# From a mismatch limit to a cell temperature: seven problems

Dear colleague,

The temperature control your indium cell needs follows from its flux tolerance, its temperature and the logarithmic sensitivity of its flux,

$$S\equiv\frac{d\ln J}{d\ln T}=\frac{h}{k_BT}-\frac12 .$$

The first three problems derive it. The next two turn it into a gauge reading and a temperature tolerance, and the last two carry it to InGaAs on InP.

These premises and conventions hold throughout:

- The cell holds a pure condensed element in equilibrium with its monatomic vapour at one absolute temperature $T$.
- The vapour is ideal, and the volume per atom of the condensed phase is neglected against that of the vapour.
- The orifice is thin-walled and small enough to leave the equilibrium undisturbed. Atoms pass through it and reach the substrate without collisions. Its area $A$ and all distances are fixed.
- $J$ is the number of atoms that leave through the orifice per unit area and time. The enthalpy of vaporisation $h$ is counted per atom, vapour minus condensed phase, at the temperature $T$.

## Problem 1: the flux at the orifice and at the substrate

*Express $J$ through the vapour pressure $p$, the atomic mass $m$ and $T$. Then show that the flux at a fixed point of the substrate has the same logarithmic sensitivity as $J$.*

**Solution.** Let $z$ point out of the cell and let $n$ be the number density of the vapour. The Maxwell distribution of the velocity component $v_z$ gives

$$J=n\int_0^\infty v_z\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv_z^2/2k_BT}\,dv_z=n\sqrt{\frac{k_BT}{2\pi m}} .$$

With $n=p/(k_BT)$ this becomes

$$J=\frac{p}{\sqrt{2\pi mk_BT}} .$$

For the directions, let $F(v)$ be the Maxwell density in velocity space, normalised by $\int_0^\infty 4\pi v^2F\,dv=1$. Atoms with speeds in $dv$ that leave into the solid angle $d\Omega$ at angle $\theta$ to the axis contribute

$$n\,v\cos\theta\,F(v)\,v^2\,dv\,d\Omega$$

to the flux. Speed and angle separate. Since $\cos\theta$ integrates to $\pi$ over the hemisphere, a fraction $\cos\theta\,d\Omega/\pi$ of the atoms leaves into $d\Omega$. A small surface that faces the orifice on its axis, at a distance $L$ large against the orifice width, therefore receives

$$\Phi=\frac{A}{\pi L^2}\,J .$$

At another point or tilt, the prefactor changes by cosines and distances. None of these contains $T$, so $d\ln\Phi=d\ln J$ at every fixed point of the substrate.

## Problem 2: the slope of the vapour pressure

*Find $d\ln p/d\ln T$ along the coexistence line. Does a temperature dependence of $h$ add a term?*

**Solution.** On the coexistence line the chemical potentials of vapour (g) and condensed phase (c) stay equal. With entropy $\sigma$ and volume $v$ per atom, $d\mu=-\sigma\,dT+v\,dp$ holds in each phase, so

$$(\sigma_g-\sigma_c)\,dT=(v_g-v_c)\,dp .$$

Equal chemical potentials also mean $h=T(\sigma_g-\sigma_c)$. Neglecting $v_c$ and setting $v_g=k_BT/p$ gives

$$\frac{dp}{dT}=\frac{h\,p}{k_BT^2},\qquad \frac{d\ln p}{d\ln T}=\frac{h(T)}{k_BT} .$$

The derivation nowhere required $h$ to be constant, so no term in $dh/dT$ appears. A linear law $h(T)=h_0+c\,(T-T_0)$ shows how this works. Integration from $T_0$ gives

$$\ln\frac{p(T)}{p(T_0)}=\frac{h_0-cT_0}{k_B}\left(\frac1{T_0}-\frac1T\right)+\frac{c}{k_B}\ln\frac{T}{T_0},$$

and differentiation returns $h(T)/(k_BT)$. If one instead inserts $h(T)$ into $p=C\,e^{-h/k_BT}$ with constant $C$, the derivative acquires a spurious term $-c/k_B$. That exponential form solves the differential equation for constant $h$.

## Problem 3: the sensitivity, and what an Arrhenius plot measures

*Combine the two results. Then find the energy $E_J$ that the local slope of $\ln J$ against $1/T$ yields, and write $S$ in terms of it.*

**Solution.** The logarithm of the flux is $\ln J=\ln p-\tfrac12\ln T+\text{const}$. Along the coexistence line,

$$S=\frac{d\ln J}{d\ln T}=\frac{h}{k_BT}-\frac12 .$$

The term $-\tfrac12$ has two parts. At fixed pressure the density falls as $1/T$, which contributes $-1$, and the thermal speed rises as $\sqrt T$, which contributes $+\tfrac12$.

The Arrhenius energy of the flux is

$$E_J\equiv-k_B\frac{d\ln J}{d(1/T)}=k_BT^2\,\frac{d\ln J}{dT}=k_BT\,S=h-\tfrac12k_BT .$$

You therefore have two equivalent routes to the sensitivity:

- from a thermochemical $h$, use $S=h/(k_BT)-\tfrac12$;
- from the slope of your own flux calibration at $T$, use $S=E_J/(k_BT)$.

In the second route the $\tfrac12$ is already contained in $E_J$ and must not be subtracted again.

## Problem 4: a gauge that reads density

*An ionisation gauge sits in the beam at a fixed place. Its signal $G$, with the background subtracted, is taken as proportional to the number density of the beam atoms. What is its sensitivity to $T$, and how does a change in $G$ translate into a change in flux?*

**Solution.** Atoms of speed $v$ contribute their flux divided by $v$ to the density. On the axis, the flux and the density $n_b$ of the beam are

$$\Phi=\frac{nA}{L^2}\int_0^\infty F\,v^3\,dv,\qquad n_b=\frac{nA}{L^2}\int_0^\infty F\,v^2\,dv=\frac{nA}{4\pi L^2} .$$

Their ratio is the mean speed of the vapour in the cell,

$$\frac{\Phi}{n_b}=\sqrt{\frac{8k_BT}{\pi m}} .$$

Hence $\Phi\propto G\sqrt T$, and

$$\frac{d\ln G}{d\ln T}=S-\frac12=\frac{h}{k_BT}-1,\qquad \frac{\delta G}{G}=\left(1-\frac1{2S}\right)\frac{\delta J}{J} .$$

For $S>\tfrac12$ the gauge signal changes by a smaller fraction than the flux. An Arrhenius plot of $G$ yields $h-k_BT$, so $\tfrac12k_BT$ has to be added to obtain $E_J$.

## Problem 5: from a flux tolerance to a temperature tolerance

*The flux may deviate by a fraction $\pm e$. Find the permitted temperature deviation to first order. Then take $h$ constant over the interval and find how the upper and lower limits differ.*

**Solution.** To first order $\delta J/J=S\,\delta T/T$, so for $S>0$

$$\boxed{\;\delta T=\frac{e\,T}{S}=\frac{e\,T}{h/(k_BT)-\frac12}\;}$$

is the permitted deviation to either side.

For a finite deviation write $\tau=\Delta T/T$. Constant $h$ gives a pressure ratio $\exp[(h/k_BT)\,\tau/(1+\tau)]$, and with $h/(k_BT)=S+\tfrac12$ the flux ratio is

$$r(\tau)=\frac{J(T+\Delta T)}{J(T)}=\frac{1}{\sqrt{1+\tau}}\exp\!\left[\left(S+\tfrac12\right)\frac{\tau}{1+\tau}\right] .$$

This ratio rises with $\tau$ as long as $T+\Delta T<2h/k_B$. Within that range, every temperature between the two limits keeps the flux within tolerance. Expansion to second order gives

$$r=1+S\tau+\left(\frac{S^2}{2}-S-\frac14\right)\tau^2+\dots$$

Setting $r=1\pm e$ and inverting the series yields

$$\Delta T_\pm=\frac{eT}{S}\left[\pm1-\frac e2\left(1-\frac2S-\frac1{2S^2}\right)+\dots\right] .$$

The inner bracket is positive for $S>1+\sqrt{3/2}$. To this order the upper limit then lies closer to the set point than the lower one, and heating uses up the flux tolerance first.

As a numerical case, take a model indium cell at 1100 K with an assumed constant $h$ of 2.4 eV per atom. Its sensitivity is $S=$ 24.8. For a flux tolerance of ±1% the boxed formula gives 0.4432 K. Solving $r=1\pm e$ numerically gives 0.4412 K upward and 0.4453 K downward, in the order the expansion predicts.

The first-order temperature tolerance is compared here with the numerical upward and downward limits as the flux tolerance $e$ grows, for the same cell at 1100 K with $h=$ 2.4 eV. The three nearly coincide at small $e$ and then separate: the upward limit falls below the first-order line, and the downward limit rises above it.

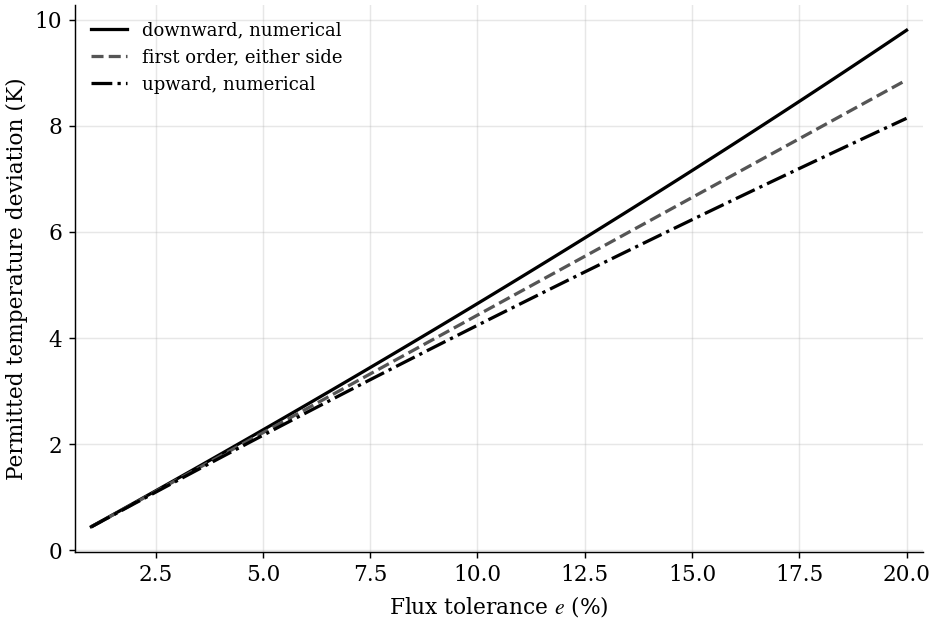

## Problem 6: from flux to composition and mismatch

*An In$_x$Ga$_{1-x}$As film grows with a surplus of arsenic. Every indium and gallium atom that arrives is incorporated. Find the change of $x$ when the cell temperatures deviate, and the flux tolerance that a mismatch limit imposes.*

**Solution.** Let $\Phi_{\rm In}$ and $\Phi_{\rm Ga}$ be the fluxes at the substrate. The indium fraction of the group-III atoms is

$$x=\frac{\Phi_{\rm In}}{\Phi_{\rm In}+\Phi_{\rm Ga}},\qquad\text{so}\qquad \ln\frac{x}{1-x}=\ln\Phi_{\rm In}-\ln\Phi_{\rm Ga} .$$

The left side has the differential $dx/[x(1-x)]$. With the sensitivity of each cell,

$$\delta x=x(1-x)\left[S_{\rm In}\frac{\delta T_{\rm In}}{T_{\rm In}}-S_{\rm Ga}\frac{\delta T_{\rm Ga}}{T_{\rm Ga}}\right] .$$

The minus sign shows that deviations of the two cells can cancel in the composition. For a worst-case bound with unknown signs, add the absolute values of the two terms.

For the lattice parameter take a linear law around the matched composition $x_0$. The mismatch of the relaxed film to the substrate is then

$$f\equiv\frac{a_{\rm film}-a_{\rm InP}}{a_{\rm InP}}=\beta\,(x-x_0),\qquad \beta>0 .$$

With the gallium flux held fixed, the limit $|f|\le f_{\max}$ permits $|\delta x|\le f_{\max}/\beta$. To first order this is the indium flux tolerance

$$e=\frac{f_{\max}}{\beta\,x_0(1-x_0)} .$$

## Problem 7: the indium cell for lattice-matched InGaAs on InP

*The mismatch to InP must stay within ±0.02%. The indium cell runs at 1100 K. How closely must its temperature be held?*

**Solution.** I keep the model cell of Problem 5, with its assumed $h$. For the alloy I assume a matched composition $x_0=$ 0.53 and a mismatch coefficient $\beta=$ 0.07. The kelvin values below are results of this model.

**Step 1: composition.** The mismatch limit permits $|\delta x|=f_{\max}/\beta=$ 0.00286.

**Step 2: flux.** Division by $x_0(1-x_0)$ gives an indium flux tolerance of $e=$ 1.15%.

**Step 3: temperature.** The boxed formula gives

$$\delta T_{\rm In}=\frac{f_{\max}}{\beta\,x_0(1-x_0)}\;\frac{T}{h/(k_BT)-\frac12},$$

which is ±0.508 K for this cell.

**Check without linearisation.** Insert the flux ratio $r(\tau)$ of Problem 5 into the composition,

$$x(\tau)=\frac{x_0\,r(\tau)}{1-x_0+x_0\,r(\tau)},$$

and solve $\beta\,(x-x_0)=\pm f_{\max}$ for $\tau$. The limits lie 0.5088 K above and 0.5079 K below the set point. The first-order value, to the same number of figures, is 0.5084 K. Here the lower limit is the closer one, opposite to the order found for a symmetric flux tolerance in Problem 5. The reason is that $x$ is a curved function of the flux: equal steps of $x$ up and down correspond to unequal steps of $\Phi_{\rm In}$.

**Direction of the error.** A cell that is too hot raises $x$ and makes $f$ positive. The relaxed film would then have a larger lattice parameter than InP, so a film grown coherently is compressed in the plane. A cell that is too cold leaves it under tension.

**Choice of cell temperature.** Suppose you change the set point and readjust the gallium flux each time to restore $x_0$. The flux tolerance $e$ stays the same, and with $h$ still constant the model gives:

| Cell temperature (K) | Sensitivity $S$ | Permitted deviation (± K) |
|---|---|---|
| 1050 | 26.0 | 0.463 |
| 1100 | 24.8 | 0.508 |
| 1150 | 23.7 | 0.556 |

The permitted deviation grows with the set point because $\delta T=e\,k_BT^2/(h-\tfrac12k_BT)$ has a numerator that rises with $T$ and a positive denominator that falls.

**What the gauge shows.** At 1100 K the full flux tolerance of 1.15% appears on the density-reading gauge of Problem 4 as a change of 1.12%. If you use the gauge to police the composition, set its alarm at this smaller figure.

**Sharing the limit with gallium.** The tolerance of ±0.508 K spends the whole mismatch limit on the indium cell. If you reserve half of the limit for the gallium cell, the indium cell has to stay within ±0.254 K.